## Copper concentration cell in a stratified sulfate tank

### Problem

A stagnant tank holds aqueous CuSO₄ in two uniform layers joined by a diffuse boundary. The upper layer (1) contains $c_1 =$ 0.5 mol/L and the lower layer (2) contains $c_2 =$ 0.9 mol/L. The temperature is 298.15 K throughout. One copper plate stands in each layer. The plates are identical, carry identical copper leads, and are in equilibrium with Cu²⁺ in their layers.

The solution is treated as a binary electrolyte: Cu²⁺ and SO₄²⁻ are its only ions. Pressure and gravity contributions to the chemical potentials are omitted. With $c^\circ = 1$ mol/L and $s=\sqrt{c/c^\circ}$, the model uses an assumed mean activity coefficient $y$ (molar scale) and an assumed sulfate transference number $t_-$ (relative to the solvent):

$$\ln y=-\frac{A s}{1+s},\qquad t_-=\tau_0+\tau_1\frac{c}{c^\circ},$$

with assumed parameters $A=$ 4.5, $\tau_0=$ 0.6 and $\tau_1=$ 0.1.

1. Derive the open-circuit potential difference $E_2-E_1$ between the plates in terms of $t_-$ and $y$.
2. Evaluate it, and compare it with the value for $y=1$.
3. The leads are now joined. The total ohmic resistance of the circuit, solution included, is an assumed $R_\Omega=$ 10 Ω. Which plate dissolves, and what is the upper bound on its steady rate of mass loss while the layer compositions are still unchanged? The mass of a copper atom is 63.546 amu.

### Solution

#### 1. The potential difference

**Zero current in the boundary.** Let $\tilde\mu_i$ be the electrochemical potential of ion $i$ per mole and $z_i$ its charge number. In linear transport theory the fluxes relative to the solvent are

$$N_i=-\sum_j L_{ij}\nabla\tilde\mu_j,\qquad L_{ij}=L_{ji},$$

where the symmetry is Onsager's reciprocal relation. The current density is $F\sum_i z_iN_i$.

The transference number $t_k$ is the fraction of the current carried by ion $k$ at uniform composition. There $\nabla\tilde\mu_j=z_jF\nabla\phi$, so

$$t_k=\frac{z_k\sum_j L_{kj}z_j}{K},\qquad K=\sum_{i,j}z_iL_{ij}z_j .$$

In the boundary the composition varies, but at open circuit the current vanishes. Hence $\sum_j\left(\sum_i z_iL_{ij}\right)\nabla\tilde\mu_j=0$. By reciprocity the inner sum equals $Kt_j/z_j$, and therefore

$$\sum_j\frac{t_j}{z_j}\,d\tilde\mu_j=0 .$$

For $z_+=2$ and $z_-=-2$ this reads $t_+\,d\tilde\mu_+=t_-\,d\tilde\mu_-$.

**From ions to salt.** The charges of one Cu²⁺ and one SO₄²⁻ cancel, so $d\tilde\mu_++d\tilde\mu_-=d\mu$, where $\mu$ is the chemical potential of CuSO₄. Substituting $d\tilde\mu_-=d\mu-d\tilde\mu_+$ and using $t_++t_-=1$ gives

$$d\tilde\mu_+=t_-\,d\mu .$$

**From ions to electrodes.** Equilibrium of $\mathrm{Cu\rightleftharpoons Cu^{2+}+2e^-}$ requires $\mu_{\rm Cu}=\tilde\mu_++2\tilde\mu_e$. In copper at potential $E$, $\tilde\mu_e$ equals a constant minus $FE$. Between two positions of a copper electrode, then, $d\tilde\mu_+=2F\,dE$.

The salt obeys $\mu=\mu^\circ+2RT\ln(cy/c^\circ)$, so $d\mu=2RT\,d\ln(cy)$. Combining the three relations,

$$\boxed{E_2-E_1=\frac{RT}{F}\int_1^2 t_-\,d\ln(cy)}$$

The derivation needs no single-ion activity coefficient. At fixed temperature and pressure $t_-$ and $y$ depend on $c$ alone, so the integral depends on the end concentrations and not on the thickness or shape of the boundary. With molality $m$ and the molal coefficient $\gamma$, the same $d\mu$ equals $2RT\,d\ln(m\gamma)$, and $d\ln(m\gamma)$ may replace $d\ln(cy)$.

#### 2. Evaluation

In terms of $s$,

$$d\ln(cy)=\left[\frac{2}{s}-\frac{A}{(1+s)^2}\right]ds,\qquad t_-=\tau_0+\tau_1s^2 .$$

The integral splits into $J=\tau_0P+\tau_1Q$. The first part is the logarithm of the ratio of $cy$ in the two layers:

$$P=2\ln\frac{s_2}{s_1}-\frac{A(s_2-s_1)}{(1+s_1)(1+s_2)} .$$

For the second part, write $s^2=(1+s)^2-2(1+s)+1$. Then

$$Q=s_2^2-s_1^2-A\,[G(s_2)-G(s_1)],\qquad G(s)=s-2\ln(1+s)-\frac{1}{1+s}.$$

The numbers are:

| Quantity | Value |
|---|---|
| $s_1$ | 0.7071 |
| $s_2$ | 0.9487 |
| $P$ | 0.2610 |
| $Q$ | 0.1773 |
| $J$ | 0.1743 |

At the stated temperature the prefactor $RT/F$ equals 25.69 mV, since J/C = V. Thus

$$E_2-E_1=\frac{RT}{F}J,$$

or **4.48 mV**, with the plate in the concentrated layer positive.

**Bounds.** The slope of the activity term is

$$\frac{d\ln(cy)}{d\ln c}=1-\frac{As}{2(1+s)^2}\ge 1-\frac A8,$$

because $s/(1+s)^2\le 1/4$. For the assumed $A$ the lower bound is 0.438, which is positive, so $cy$ rises with $c$. Since $t_-$ also rises, from 0.650 in layer 1 to 0.690 in layer 2, the result must lie between $(RT/F)\,t_-(c_1)P$ and $(RT/F)\,t_-(c_2)P$. These limits are 4.36 mV and 4.63 mV, and the result lies between them.

**Comparison with $y=1$.** Setting $A=0$ gives

$$(E_2-E_1)_{y=1}=\frac{RT}{F}\left[\tau_0\ln\frac{c_2}{c_1}+\tau_1\frac{c_2-c_1}{c^\circ}\right],$$

which is 10.1 mV. The model's activity coefficients reduce the potential difference to 0.444 of this value.

How does the effect of the activity coefficients change as the lower layer becomes more concentrated? The plot shows $E_2-E_1$ against $c_2$ for the model's $y$ and for $y=1$, with $c_1=$ 0.5 mol/L, $T=$ 298.15 K, $\tau_0=$ 0.6 and $\tau_1=$ 0.1 held fixed, and $A=$ 4.5 in the model's $y$. Both potential differences rise with $c_2$, but the model's rises more slowly, so the gap between them widens.

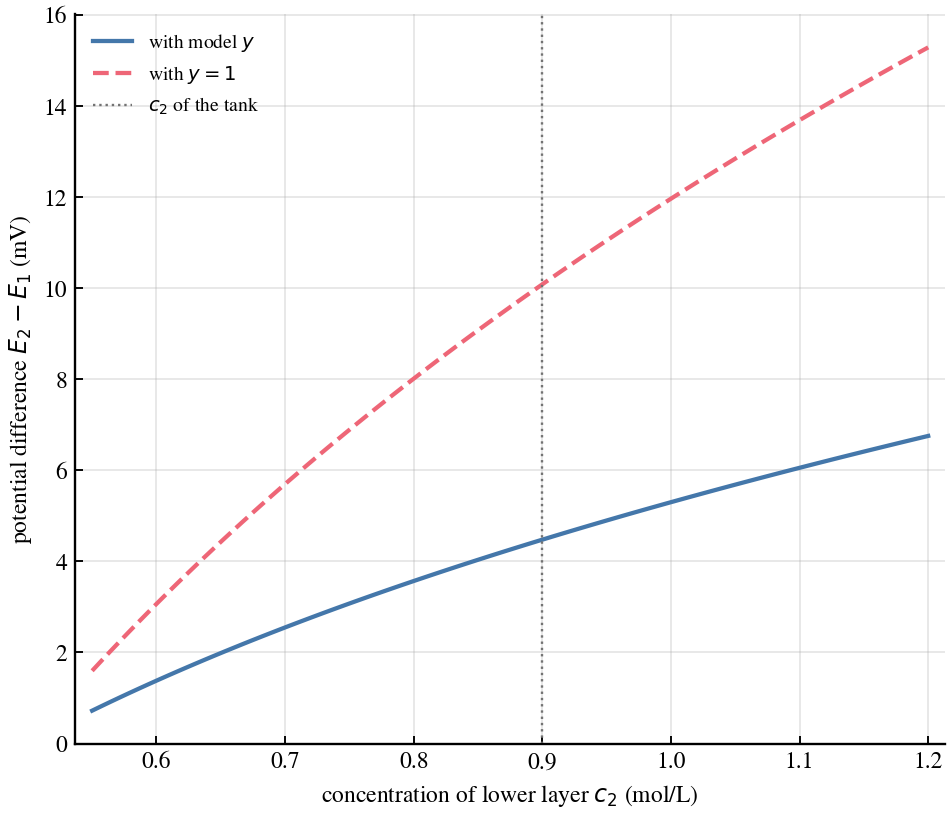

#### 3. Joined leads

Plate 2 has the higher potential, so electrons flow through the leads from plate 1 to plate 2. Copper dissolves from **plate 1, in the dilute layer**, and deposits on plate 2, in the concentrated layer.

The potential difference drives the ohmic drop and the electrode overpotentials. With $\eta\ge0$ for the sum of the overpotential magnitudes,

$$E_2-E_1=IR_\Omega+\eta\quad\Longrightarrow\quad I\le\frac{E_2-E_1}{R_\Omega}.$$

The bound on the current is 0.448 mA. Two electrons are transferred per copper atom of mass $m_{\rm Cu}$, so with elementary charge $e$ the rate of mass loss satisfies

$$\left|\frac{dM}{dt}\right|=\frac{m_{\rm Cu}I}{2e}\le\frac{m_{\rm Cu}(E_2-E_1)}{2eR_\Omega}.$$

The right-hand side is **1.47 × 10⁻⁷ g/s**, in units of kg·A/C = kg/s before conversion to grams.